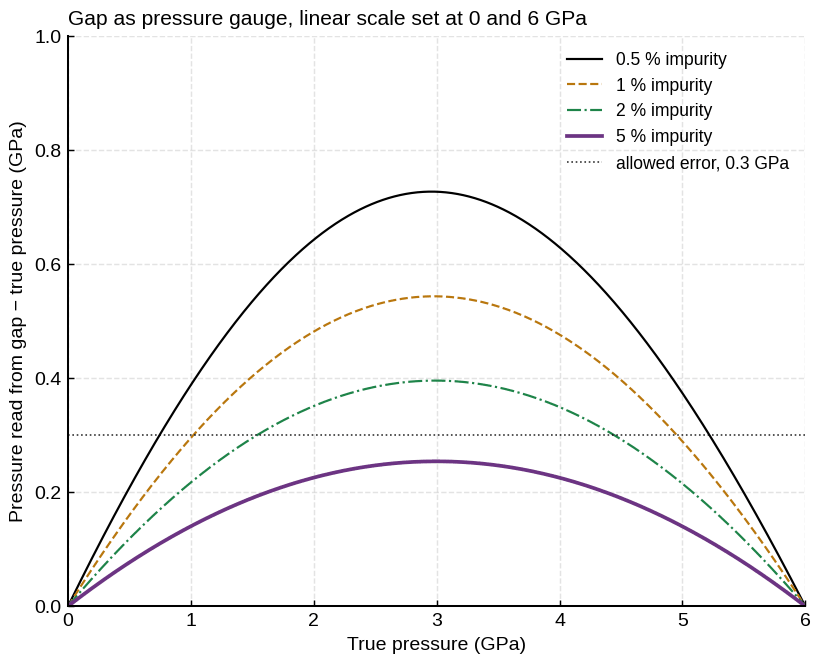

A band gap can serve as a pressure gauge if two calibration points and a straight line between them are good enough. Consider a dilute alloy in which the host conduction edge, rising at 113 meV/GPa, is coupled to a localised impurity level rising at only 23 meV/GPa. In the two-level anticrossing model used here, the gap is the energy of the lower mixed state, measured from a fixed valence top. The figure shows what the straight-line scale costs at four impurity fractions $x$.

All four arches lie above zero: between the calibration points, the gauge reads high. The lower state starts with mostly host character and turns impurity-like under pressure, so its gap rises quickly at first and more slowly later. The design question is how sharply this change of slope occurs.

The coupling $V=C\sqrt{x}$, with $C=2.33$ eV, sets the sharpness. The unmixed levels cross near the middle of the range, where the curvature of the lower state has magnitude $(\Delta a)^2/4V$, with $\Delta a=90$ meV/GPa the difference between the two pressure coefficients. **Stronger coupling spreads the exchange of character over a wider pressure interval and so straightens the gauge.** Treating the gap as a parabola over the full range $P_m=6$ GPa gives the height of the arch:

$$
\delta \approx \frac{(\Delta a)^2P_m^2}{32\,V\,\bar a}\approx\frac{0.0575\ \text{GPa}}{\sqrt{x}},
$$

where $\bar a=68$ meV/GPa is the mean of the two coefficients and $x$ is a fraction, not a percentage.

The arches test this estimate. From 0.5 % to 5 % impurity, it predicts a reduction by $\sqrt{10}\approx3.2$. Divide the peak of the black curve by that of the purple one: the ratio falls somewhat short. The discrepancy comes mainly from the black curve. At 0.5 % the coupling is 0.16 eV, comparable with half the separation of the unmixed levels at the ends of the range, about 0.13–0.14 eV. The curvature is then concentrated near the crossing, and a parabola that carries the central value outwards overestimates the arch. At 5 % the coupling is 0.52 eV and the parabola is a good approximation.

For a gauge that must read correctly at both 0 and 6 GPa, the whole arch has to stay below the dotted line. Only one of the plotted compositions qualifies, but it need not be the leanest that would. Read its peak height $\delta_5$ and scale from there:

$$
x_{\min}\approx 5\,\%\left(\frac{\delta_5}{0.3\ \text{GPa}}\right)^2 .
$$

The result is close to 3.5 %. A nominal 4 % is a sensible choice, with an expected maximum error of 0.29 GPa, although that leaves little room for other errors. Adding more impurity buys linearity at the price of a smaller gap: at zero pressure it falls from 1.31 eV at 2 % to 1.12 eV at 5 %, which may matter for the detector. The mean sensitivity hardly enters the choice, since it stays near 67 meV/GPa across the plotted compositions.

A different calibration changes the decision. Because the error has one sign, subtracting half the peak height from every reading turns an error between 0 and $\delta$ into one between $-\delta/2$ and $+\delta/2$. The acceptance line for the original arches then moves up to 0.6 GPa. Look again at that height: the leanest plotted alloy that passes is now a much more dilute one, with a correspondingly larger gap. The price is a reading that is deliberately low at both ends, including at zero pressure.

The choice therefore follows from where accuracy is needed:

- **Exact readings at both end points:** take about 4 % impurity.
- **A bounded error throughout, with a larger gap:** take the leanest curve that stays below 0.6 GPa and apply its constant offset.

Both choices assume that the gap remains the one at $\Gamma$. The host's X valleys, which pass below its $\Gamma$ edge at high pressure, are not included, so their position must be checked before the upper part of the scale is used.

A run of the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The machine was shared with other jobs.
